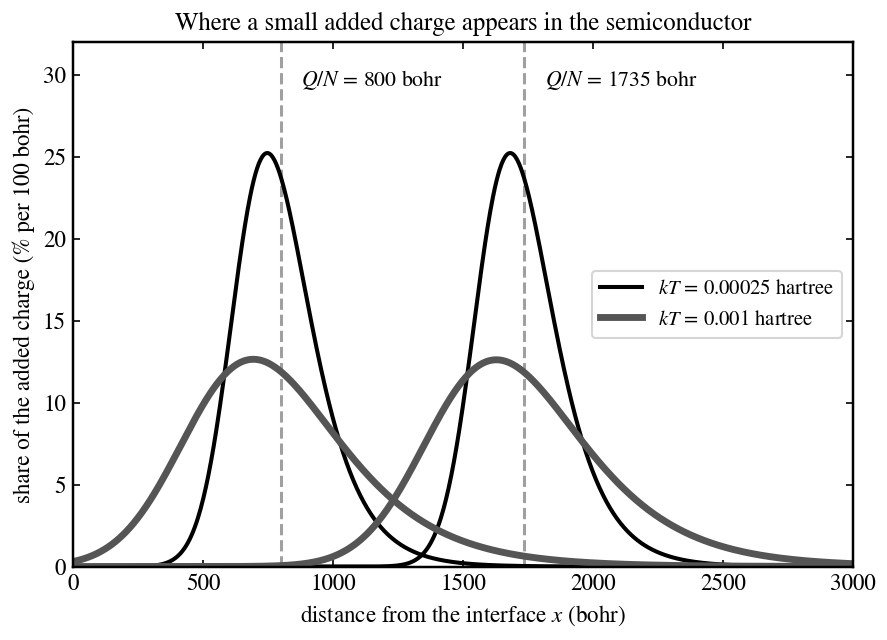

**Prediction: quadruple the donor density $N$ at $kT=0.001$ hartree, keeping both dashed lines in place, and the grey curves will turn into the black ones.**

The curves come from a model of an n-type semiconductor touching a metal, with fixed donors and thermally spread electrons. $Q$ is the semiconductor's positive charge per area. Near either dashed line, the black peak is twice as high and half as wide as the grey one, at a quarter of the temperature. The edge of the electron-depleted layer is blurred over a length proportional to $\sqrt{kT/N}$, so four times the donors sharpen it exactly as a quarter of the temperature does. Keeping $Q/N$ fixed means that $Q$ must quadruple too.

The peaks will therefore move, yet the capacitance should hardly change. A little extra charge at mean distance $\bar x$ gives a capacitance per area of

$$C=\frac{\varepsilon}{4\pi\bar x}$$

in atomic units, with $\varepsilon$ the relative permittivity. Each peak lies left of its dashed line, but the longer tail on the right pulls the mean back to the line, almost exactly: $\bar x\approx Q/N$.

So a small alternating voltage, which measures $C$, should give the same length as dividing the stored charge by the donor density, before and after the change.